# Dynamic Stokes shift from one polarization mode

## 1. Model and conventions

- A rigid sphere of radius $a$ and relative permittivity $\varepsilon_c>0$ holds a chromophore with two electronic states, $g$ and $e$.
- State $i$ has a fixed point dipole $\mu_i$ at the centre. Both dipoles lie along $z$, and $\Delta\mu=\mu_e-\mu_g\neq 0$.
- Outside is an unbounded, non-conducting Debye liquid. Its static permittivity is $\varepsilon_s$, its high-frequency permittivity $\varepsilon_\infty$, with $\varepsilon_s>\varepsilon_\infty>0$. Write $\Delta\varepsilon=\varepsilon_s-\varepsilon_\infty$.
- SI units; quasi-static fields, so $\mathbf E=-\nabla\phi$.
- The part of the polarization contained in $\varepsilon_\infty$ follows the field instantly. The slow part $\mathbf P$ obeys

$$\mathbf D=\varepsilon_0\varepsilon_\infty\mathbf E+\mathbf P,\qquad \tau_D\dot{\mathbf P}=-\mathbf P+\varepsilon_0\,\Delta\varepsilon\,\mathbf E .$$

At fixed $\mathbf E$, $\mathbf P$ relaxes with the Debye time $\tau_D$. In the experiment modelled here the dipole is fixed, not $\mathbf E$, and this changes the relaxation time.

For $t<0$ the liquid is in equilibrium with $\mu_g$. At $t=0$ the dipole jumps to $\mu_e$ and stays there.

## 2. One coordinate is enough

Put $m=\mu/(4\pi\varepsilon_0)$ and try

$$\phi_{\rm in}=\Big(\frac{m}{\varepsilon_c r^2}+Ar\Big)\cos\theta,\qquad \phi_{\rm out}=\frac{B\cos\theta}{r^2},\qquad \mathbf P=-\varepsilon_0\,p(t)\,\nabla\frac{\cos\theta}{r^2}.$$

The chosen $\mathbf P$ has no divergence outside the sphere, so $\phi_{\rm out}$ satisfies Laplace's equation. The field that drives $\mathbf P$ has the same spatial shape as $\mathbf P$. The shape therefore persists, and the liquid is described by the single number $p(t)$.

At $r=a$, continuity of $\phi$ and of the normal component of $\mathbf D$ gives

$$\frac{m}{\varepsilon_c}+Aa^3=B,\qquad 2m-\varepsilon_cAa^3=2(\varepsilon_\infty B+p).$$

Eliminate $A$:

$$B=\frac{3m-2p}{2\varepsilon_\infty+\varepsilon_c}.$$

The term $-2p$ is the depolarizing action of the mode on itself.

## 3. Equation of motion

The Debye equation becomes $\tau_D\dot p=-p+\Delta\varepsilon\,B$. Insert $B$:

$$\tau_D\dot p=-\frac{2\varepsilon_s+\varepsilon_c}{2\varepsilon_\infty+\varepsilon_c}\,p+\frac{3\,\Delta\varepsilon\,m}{2\varepsilon_\infty+\varepsilon_c}.$$

Here $1+2\Delta\varepsilon/(2\varepsilon_\infty+\varepsilon_c)$ was combined into one fraction. For constant $m$ the solution is

$$p(t)=p_e+(p_g-p_e)\,e^{-t/\tau},\qquad p_i=\frac{3\,\Delta\varepsilon\,m_i}{2\varepsilon_s+\varepsilon_c},$$

$$\boxed{\;\tau=\tau_D\,\frac{2\varepsilon_\infty+\varepsilon_c}{2\varepsilon_s+\varepsilon_c}\;}$$

The radius $a$ drops out of $\tau$.

## 4. Reaction field and emission gap

The reaction field is the uniform field $R=-A$ in the cavity. From the boundary conditions,

$$R=X+g_\infty\mu,\qquad X=\frac{2p}{(2\varepsilon_\infty+\varepsilon_c)a^3},$$

where $g_\infty=g(\varepsilon_\infty)$ and

$$g(\varepsilon)=\frac{1}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-\varepsilon_c)}{\varepsilon_c(2\varepsilon+\varepsilon_c)}.$$

$X$ is the slow part; $g_\infty\mu$ jumps with the dipole.

Emission is taken as vertical: $p$, and hence $X$, is the same in both states. Changing the dipole from $\mu_g$ to $\mu_e$ at fixed $X$ costs $-\int(X+g_\infty\mu)\,d\mu$. With $E_0$ the gap without a reaction field,

$$E(t)=E_0-\Delta\mu\,X(t)-\tfrac12 g_\infty(\mu_e^2-\mu_g^2).$$

Only $X$ depends on time. With $g_s=g(\varepsilon_s)$,

$$E(t)-E(\infty)=\Lambda\,e^{-t/\tau},\qquad \Lambda=\Delta\mu^2(g_s-g_\infty)=\frac{\Delta\mu^2}{4\pi\varepsilon_0a^3}\,\frac{6\,\Delta\varepsilon}{(2\varepsilon_s+\varepsilon_c)(2\varepsilon_\infty+\varepsilon_c)}.$$

Since $\Lambda>0$, the emission moves to lower energy for either sign of $\Delta\mu$. The normalized shift is

$$S(t)=\frac{E(t)-E(\infty)}{E(0^+)-E(\infty)}=e^{-t/\tau}.$$

The time $0^+$ lies after the jump of $g_\infty\mu$. The same $S(t)$ describes the reaction field, because $g_\infty\mu$ is constant for $t>0$.

## 5. Charge jump: the longitudinal time

Replace the dipole by a central charge $q$ that jumps by $\Delta q$. The compensating charge is so far away that its field is left out. Now $m=q/(4\pi\varepsilon_0)$ and

$$\phi_{\rm in}=\frac{m}{\varepsilon_c r}+A,\qquad \phi_{\rm out}=\frac Br,\qquad \mathbf P=-\varepsilon_0\,p\,\nabla\frac1r.$$

The normal component of $\mathbf D$ gives $m=\varepsilon_\infty B+p$, so $B=(m-p)/\varepsilon_\infty$. Then

$$\tau_D\dot p=-\frac{\varepsilon_s}{\varepsilon_\infty}\,p+\frac{\Delta\varepsilon}{\varepsilon_\infty}\,m,\qquad \boxed{\;\tau_L=\tau_D\,\frac{\varepsilon_\infty}{\varepsilon_s}\;}$$

Continuity of $\phi$ gives $A=(B-m/\varepsilon_c)/a$, whose slow part is $-p/(\varepsilon_\infty a)$. The vertical gap contains $\Delta q$ times this potential, and $p$ changes in total by $\Delta\varepsilon\,\Delta m/\varepsilon_s$. Hence

$$E(t)-E(\infty)=\Lambda_q\,e^{-t/\tau_L},\qquad \Lambda_q=\frac{\Delta q^2}{4\pi\varepsilon_0a}\Big(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\Big).$$

**Why longitudinal.** By Gauss's law the charge fixes $\mathbf D$ outside the sphere, whatever $\mathbf P$ does. At fixed $\mathbf D$, insert $\varepsilon_0\mathbf E=(\mathbf D-\mathbf P)/\varepsilon_\infty$ in the Debye equation: the decay rate of $\mathbf P$ is $\varepsilon_s/(\varepsilon_\infty\tau_D)=1/\tau_L$.

**Where the dipole stands.** From

$$\frac{\tau-\tau_L}{\tau_D}=\frac{\varepsilon_c\,\Delta\varepsilon}{\varepsilon_s(2\varepsilon_s+\varepsilon_c)}>0$$

and $2\varepsilon_\infty+\varepsilon_c<2\varepsilon_s+\varepsilon_c$ follows $\tau_L<\tau<\tau_D$. Formally, $\varepsilon_c\to0$ gives $\tau\to\tau_L$, and $\varepsilon_c\to\infty$ gives $\tau\to\tau_D$.

## 6. Numbers

Take a model polar liquid with assumed parameters $\varepsilon_s=80$, $\varepsilon_\infty=5$ and $\tau_D=8.3$ ps. The model chromophore has assumed values $\varepsilon_c=2$, $a=0.4$ nm, $\mu_g=2$ D and $\mu_e=7$ D.

- Dipole jump: $\tau=0.615$ ps.
- Charge jump: $\tau_L=0.519$ ps.
- Both are less than a tenth of $\tau_D$.

Reaction field for the dipole jump:

| Moment | Expression | $R$ (V/nm) |
|---|---|---|
| $0^-$ | $g_s\mu_g$ | 0.451 |
| $0^+$ | $g_s\mu_g+g_\infty\Delta\mu$ | 1.04 |
| $\infty$ | $g_s\mu_e$ | 1.58 |

The time-dependent Stokes shift is $\Lambda=56.4$ meV. Its decay, next to the factor $e^{-t/\tau_D}$ that a fixed field would give:

| $t/\tau$ | $t$ (ps) | $S(t)$ | $E(t)-E(\infty)$ (meV) | $e^{-t/\tau_D}$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 56.4 | 1 |
| 1 | 0.615 | 0.368 | 20.8 | 0.929 |
| 2 | 1.23 | 0.135 | 7.64 | 0.862 |
| 3 | 1.84 | 0.0498 | 2.81 | 0.801 |

For a jump by one elementary charge in a cavity of the same radius, $\Lambda_q=0.675$ eV.

The normalized shifts after a dipole jump and after a charge jump are compared with the decay at fixed field, for $\varepsilon_s=80$, $\varepsilon_\infty=5$, $\varepsilon_c=2$ and $\tau_D=8.3$ ps. The two jump curves lie close together, with the charge jump slightly faster, and both have almost vanished while the fixed-field curve has lost less than half of its initial value.

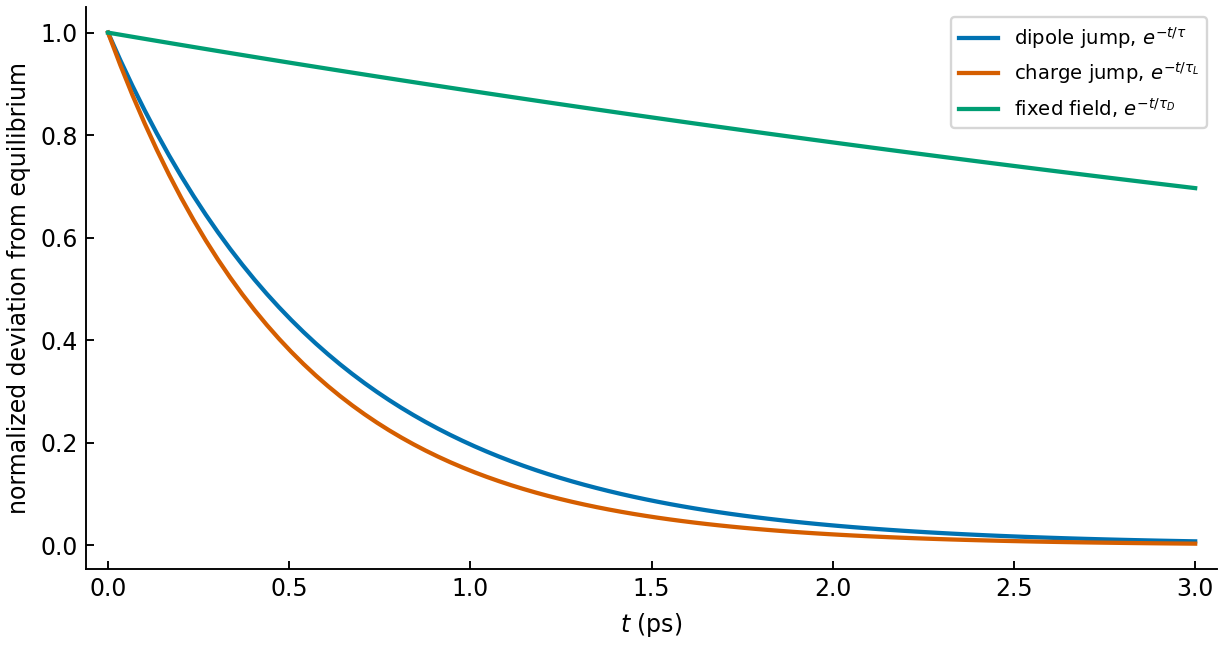

## 7. Comparison with the general statement

For a linear liquid, fields varying as $e^{st}$ see the permittivity $\tilde\varepsilon(s)$. With the time factor $e^{-i\omega t}$, $s=-i\omega$. The static boundary problem holds at each $s$, so the reaction field per unit dipole is $g(\tilde\varepsilon(s))$. A unit dipole step has the transform $1/s$, hence its response $\rho(t)$ has the transform

$$\tilde\rho(s)=\frac{g(\tilde\varepsilon(s))}{s}.$$

This step makes no use of a mode $p$.

For the Debye liquid, $\tilde\varepsilon(s)=\varepsilon_\infty+\Delta\varepsilon/(1+s\tau_D)$. Algebra gives

$$g(\tilde\varepsilon(s))=g_\infty+\frac{g_s-g_\infty}{1+s\tau},$$

with the $\tau$ of Section 3. Inversion yields, for $t>0$,

$$\rho(t)=g_\infty+(g_s-g_\infty)\big(1-e^{-t/\tau}\big).$$

The reaction field after the jump is $R(t)=g_s\mu_g+\Delta\mu\,\rho(t)$. Its initial value, final value and decay time agree with those of the one-mode model.

The two relaxation times are also read off from zeros:

| Jump | Condition at $s=-1/\text{time}$ | Time |
|---|---|---|
| dipole | $2\tilde\varepsilon(s)+\varepsilon_c=0$ | $\tau$ |
| charge | $\tilde\varepsilon(s)=0$ | $\tau_L$ |

At such a zero the outer field exists without a source in the cavity: it is the free decay of the mode.

## 8. Two Debye terms, two modes

Let the liquid have two slow polarizations with strengths $\Delta_1,\Delta_2>0$ and times $\tau_1\neq\tau_2$:

$$\tilde\varepsilon(s)=\varepsilon_\infty+\frac{\Delta_1}{1+s\tau_1}+\frac{\Delta_2}{1+s\tau_2}.$$

For the dipole jump each amplitude obeys $\tau_i\dot p_i=-p_i+\Delta_iB$, where now $B=(3m-2p_1-2p_2)/(2\varepsilon_\infty+\varepsilon_c)$. The deviations from equilibrium decay with the matrix

$$M_{ij}=\frac1{\tau_i}\Big(\delta_{ij}+\frac{2\Delta_i}{2\varepsilon_\infty+\varepsilon_c}\Big).$$

Its characteristic polynomial satisfies

$$\tau_1\tau_2(2\varepsilon_\infty+\varepsilon_c)\det(M-k\,\mathbb 1)=(1-k\tau_1)(1-k\tau_2)\,\big[2\tilde\varepsilon(-k)+\varepsilon_c\big].$$

The decay rates $k$ are thus the zeros of $2\tilde\varepsilon(-k)+\varepsilon_c$, the same condition as before. The single exponential of Section 4 belongs to a single Debye term.

## 9. Summary

- Premises: rigid spherical cavity, central fixed dipole or charge, sharp boundary, linear local Debye liquid, quasi-static fields, vertical emission.
- Dipole jump: $S(t)=e^{-t/\tau}$ with $\tau=\tau_D(2\varepsilon_\infty+\varepsilon_c)/(2\varepsilon_s+\varepsilon_c)$.
- Charge jump: $S(t)=e^{-t/\tau_L}$ with $\tau_L=\tau_D\varepsilon_\infty/\varepsilon_s$.
- Both times are shorter than $\tau_D$ because the polarization acts back on the field that drives it.